# How long must a switching pulse last?

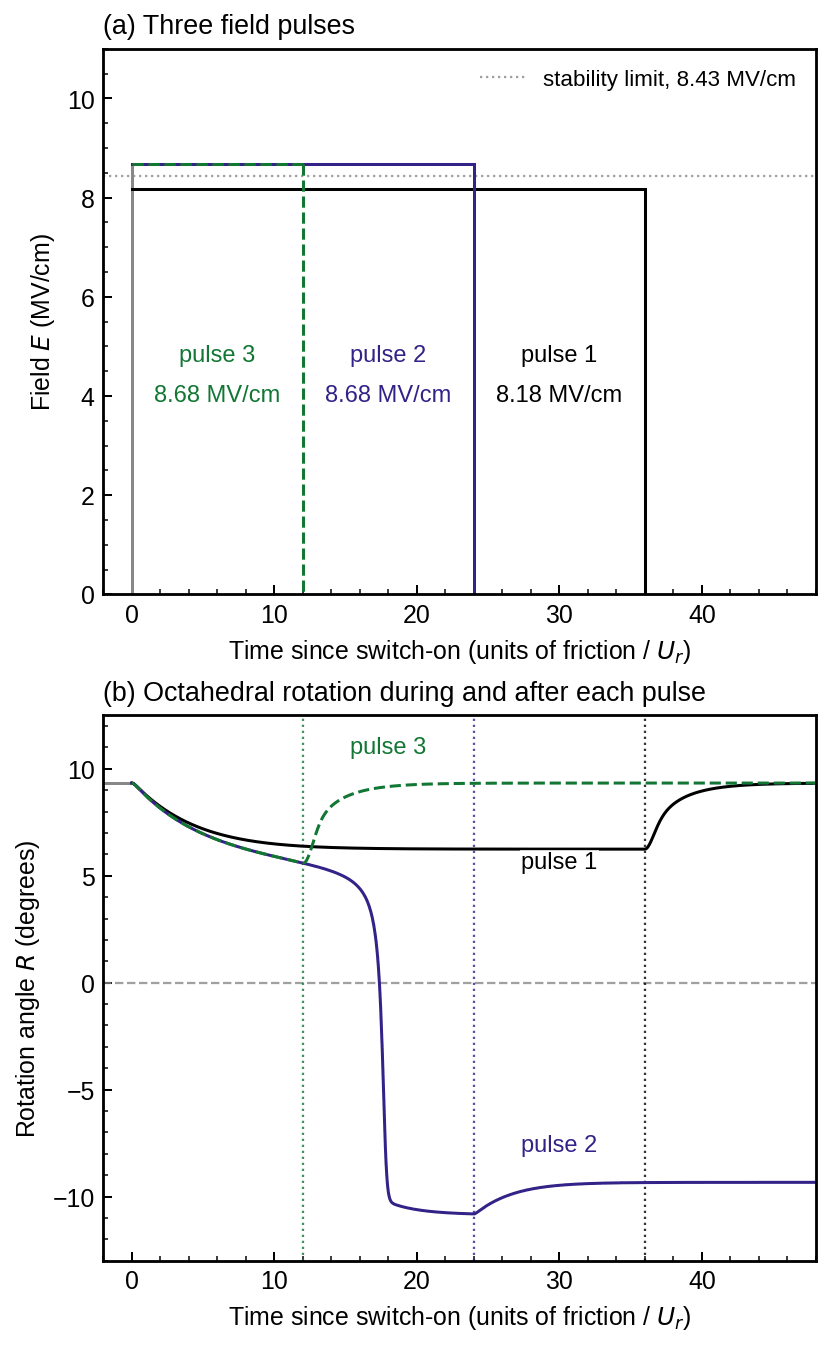

**The claim:** "Once the field exceeds the stability limit, the crystal switches."

**The part of the figure that limits it:** the green dashed curve in panel (b). Pulse 3 is exactly as strong as pulse 2, above the dotted limit in panel (a), yet its rotation ends where it began.

The system is a model of a layered perovskite with chosen energy parameters. Its oxygen octahedra rotate by an angle $R$ about the layer normal and also tilt about an in-plane axis. Together, these two distortions produce an electric polarization. If $R$ changes sign while the tilt keeps its own, as happens in pulse 2, the polarization reverses.

## What the method does

The calculation lets the rotation, tilt and polarization slide downhill in energy against friction. For the rotation, with $r=R/10^\circ$, the rule is

$$\gamma\,\frac{dr}{d\tau}=-\frac{\partial W}{\partial r},$$

where $W$ is the energy including the field, $\gamma$ the friction and $\tau$ the time. There is no inertia, so the steepness of a curve in panel (b) shows the force on the rotation at that moment.

Use this on the dark blue curve. Between times 10 and 12 it falls by about 0.3°, or 0.15° per time unit. After crossing zero, it covers the next 10° in less than one unit. The force there is, on average, more than sixty times larger.

The stability limit is the field at which the starting energy minimum disappears. Just above it, the minimum has gone, but the landscape nearby is still almost flat. The system has to creep across that flat stretch before it can fall. Pulse 3 ends during the creep. Removing the field restores the old minimum, and the rotation slides back into it.

## What the settings do

**Field strength** decides whether there is a way out. Pulse 1 is 3% below the limit, and its black curve settles on a plateau. The forces balance there, so a longer pulse of the same strength would change nothing. Compare that plateau with the lowest point of the green curve: pulse 3 pushes the rotation further, and it still returns.

**Duration** decides whether the way out is used. At this higher field, 12 units are too few and 24 are enough. The blue curve narrows the range. Find where it crosses $R=0$. By then the polarization has already turned along the field. If the field stopped at that instant, the remaining polarization would push $R$ to negative values, and negative $R$ would in turn sustain the polarization. Switching is already assured, so the shortest successful pulse lies between the green dotted line and that crossing.

**Friction** sets the clock. Time is measured in units of $\gamma/U_r$, where $U_r$ is the depth of the rotation's energy well. Suppose you double the friction for all three variables but keep pulse 2 the same length in seconds. Each time unit is now twice as long, so the pulse lasts

$$\frac{24}{2}=12$$

units. It has become pulse 3, and it fails. Friction leaves the energy minima and the stability limit untouched, yet it can change which minimum the system occupies at the end.

## The claim, repaired

A field above the limit switches this model *if it stays on long enough*. "Long enough" depends on the friction and on how far the field exceeds the limit.

The limit itself belongs to a crystal that reverses uniformly, without thermal kicks. Real crystals of Ca$_3$Ti$_2$O$_7$, a material of this type, switch at roughly 0.1 MV/cm, so 8.43 MV/cm should not be taken as a prediction of their switching field.